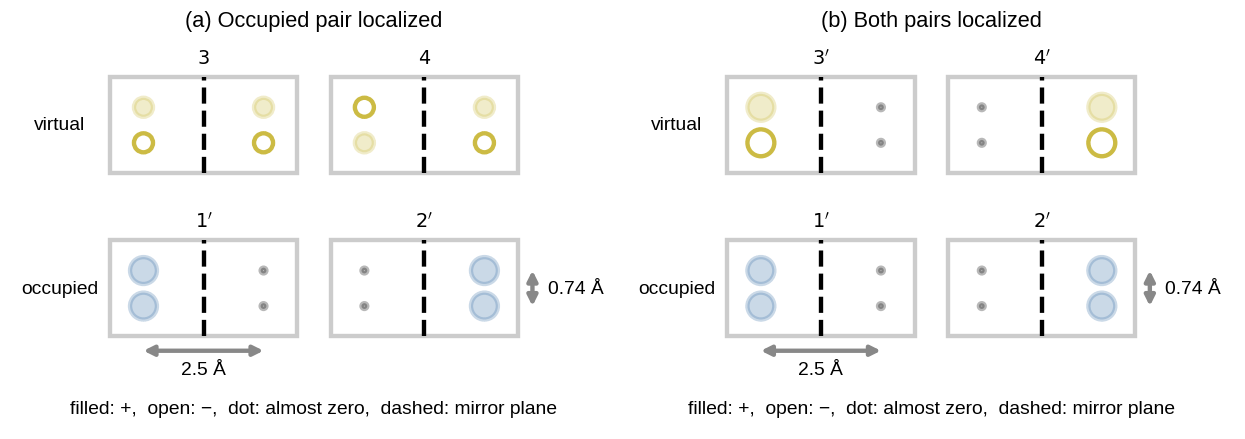

Two parallel H₂ molecules stand on either side of the dashed mirror plane. Each box shows one orbital of the four-atom system. Taking a circle's radius as the size of the orbital's amplitude on that atom, with the large circles set to 1, the eye gets:

| Orbital | Panel | Radius, left molecule | Radius, right molecule |
|---|---|---|---|
| 1′ | a, b | 1 | ≈ 0 |
| 2′ | a, b | ≈ 0 | 1 |
| 3 | a | 0.7 | 0.7 |
| 4 | a | 0.7 | 0.7 |
| 3′ | b | 1 | ≈ 0 |
| 4′ | b | ≈ 0 | 1 |

The signs are left in the drawing, because they do the next step. Add orbitals 3 and 4 circle by circle, then subtract them. Each time one molecule goes blank, and the fills in the upper row of circles tell you which. The surviving amplitude is 0.7 + 0.7 = 1.4, which becomes 1 after division by √2. So the yellow orbitals of panel (b) are those of panel (a), recombined.

**What the table adds**

For one electron, then, the two yellow sets are equivalent. For a pair of electrons they are not, and this matters in doubly occupied configuration interaction (DOCI), a method that lets every orbital hold two electrons or none.

Electron correlation in H₂ mixes in a little of the configuration where the bonding pair has moved to the antibonding orbital of the same molecule. On the left, that is a move from 1′ to 3′. In panel (b) DOCI can make it directly. In panel (a) the pair must go into 3 or 4. Square the table's 0.7: each electron has a probability of about 0.5 of being on the left, so both are there with a probability of only 0.5 × 0.5 ≈ 0.25.

Could a mixture of "pair in 3" and "pair in 4" repair this? Fold the two upper boxes of panel (a) along their dashed lines. One orbital reproduces itself; the other returns with filled and open circles exchanged. A pair contains its orbital twice, so even that sign change cancels. Both pair configurations are therefore unchanged by the mirror, and no mixture of them can favour the left molecule. The missing ingredient has one electron in 3 and one in 4. It makes up half the weight of a pair in 3′, and DOCI forbids it.

**Why the gain vanishes in (a) and exists in (b)**

The mirror also exchanges 1′ and 2′. Consider the difference "left bond emptied minus right bond emptied", which is what localizing the blue orbitals newly offers. It changes sign under reflection. In panel (a) nothing yellow can change sign with it, so the product is odd and cannot mix with the even ground state. Only the sum of the two emptyings remains, and that sum was already available with delocalized blue orbitals.

In panel (b) the yellow pairs have a sign-changing difference too: "left filled minus right filled". Odd times odd is even, so this product may enter. Writing L→R for a pair moved from left to right, the two even combinations are

$$
\begin{aligned}
\text{sum × sum:}\quad & \mathrm{LL}+\mathrm{RR}+\mathrm{LR}+\mathrm{RL}\\
\text{difference × difference:}\quad & \mathrm{LL}+\mathrm{RR}-\mathrm{LR}-\mathrm{RL}
\end{aligned}
$$

with the arrows dropped. Added together, they leave only LL and RR, the moves within a molecule. The costly LR and RL terms, which crowd four electrons onto one molecule, cancel.

The energies follow this rule. In a minimal basis (STO-6G), DOCI lies 27.2 millihartree above the exact energy for that basis with the orbitals of panel (a), and 0.1 with those of panel (b). Delocalizing the blue orbitals as well gives 27.1. The full correlation energy is 41.4 millihartree; these sizes are not converged with respect to the basis.

Localization thus pays here when the orbital a pair leaves and the orbital it enters can both tell left from right.